# One more atom, one more atom gained

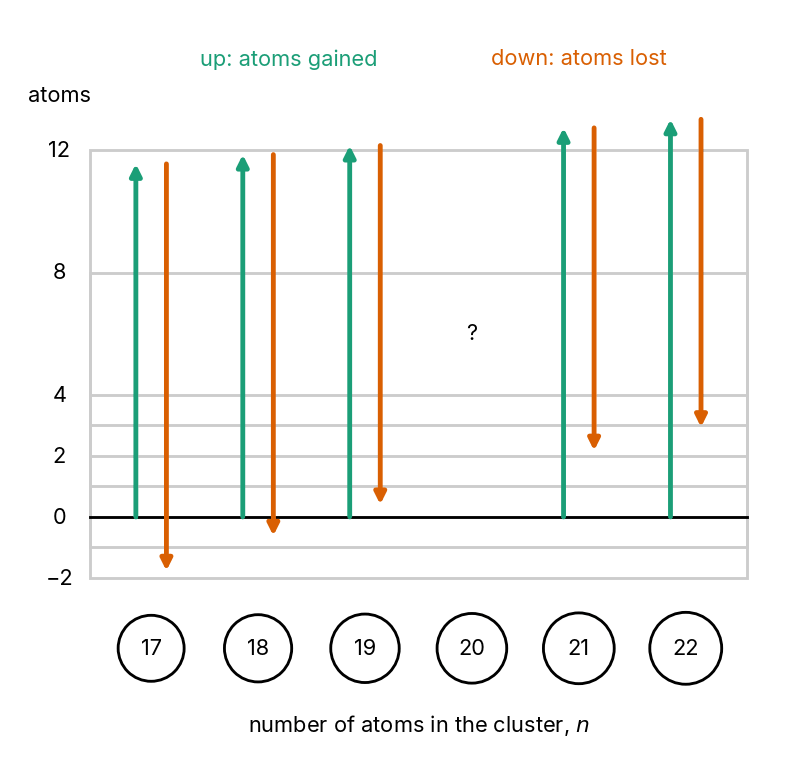

Clusters of gold atoms sit in a hot gold vapour, mixed with helium, at 1500 K. Each cluster gains and loses single atoms. A green arrow shows how many atoms a cluster of size $n$ would gain on average in 57 µs if its rates stayed those of size $n$. The orange arrow starts at the same height and counts the losses downwards, so its tip marks the net change. How should that tip move when the cluster has one atom more?

## Derivation

Let $f(n)$ be the rate of gaining an atom, $g(n)$ the rate of losing one, and $W(n)$ the work of forming the cluster, divided by $kT$. $W$ has a maximum, the nucleation barrier, near $n=18$.

In equilibrium the populations are proportional to $e^{-W}$, and steps from $n-1$ to $n$ are as frequent as steps back:

$$f(n-1)\,e^{-W(n-1)}=g(n)\,e^{-W(n)} .$$

The rates depend on the cluster and the vapour, not on how many clusters there are. The relation they obey therefore holds outside equilibrium too:

$$g(n)=f(n-1)\,e^{\Delta W},\qquad \Delta W=W(n)-W(n-1).$$

Near the top of the barrier $\Delta W$ is small, so $e^{\Delta W}\approx 1+\Delta W$ and

$$f(n)-g(n)\approx\big[f(n)-f(n-1)\big]-f(n-1)\,\Delta W .$$

Now go to the next size. The bracket hardly changes: the green arrows grow by nearly equal steps. But $\Delta W$ changes by the curvature $W''$, which is negative at a maximum. With $f_*$ the gain rate at the top, the net rate therefore rises by

$$\lambda=f_*\,|W''|$$

for each added atom. **During a time $1/\lambda$, the net change rises by one atom per atom of size.**

## Test

For this vapour, a liquid-droplet model with rough inputs gives $f_*=2.11\times10^5\ \mathrm{s^{-1}}$ and $|W''|=0.0835$. Hence $\lambda=1.76\times10^4\ \mathrm{s^{-1}}$ and $1/\lambda=57$ µs, the time used for the arrows.

Follow the orange tips from 17 to 18 to 19. They climb by slightly more than one atom, then by very nearly one. On the way they cross the zero line: clusters on one side of the crossing shrink on average, those on the other side grow.

From 21 to 22 the climb is only about three quarters of an atom. Two things reduce it. The barrier is less curved at larger sizes, and $e^{\Delta W}$ flattens as $\Delta W$ becomes more negative, so each further drop in $\Delta W$ removes fewer losses. The law belongs to the top of the barrier, and here the top is only a few atoms wide.

The green arrows hold a second result. Near the top their length is $f_*/\lambda=1/|W''|$, so the curvature of the barrier can be read from them: one divided by about twelve. A cluster there must gain and lose about a dozen atoms for a single extra atom of size to make a difference of one.

## Use it: the missing cluster

Where should the orange tip for $n=20$ end?

1. Read the tip at 19 and add one atom.
2. Read the tip at 21 and subtract one atom.

The two answers differ a little. Since the steps have already shrunk below one in this range, the first is too high and the second too low, and the true tip lies between them. Mark your value before reading on.

The full rates, without the expansion, give 12.45 atoms gained and 11.12 lost, so the tip belongs at 1.33.

Now take another vapour whose barrier has half the curvature at its top, and again draw the arrows for a time $1/\lambda$. The green arrows near the top would be twice as long, about 24 atoms, yet the orange tips would still climb by one atom per size.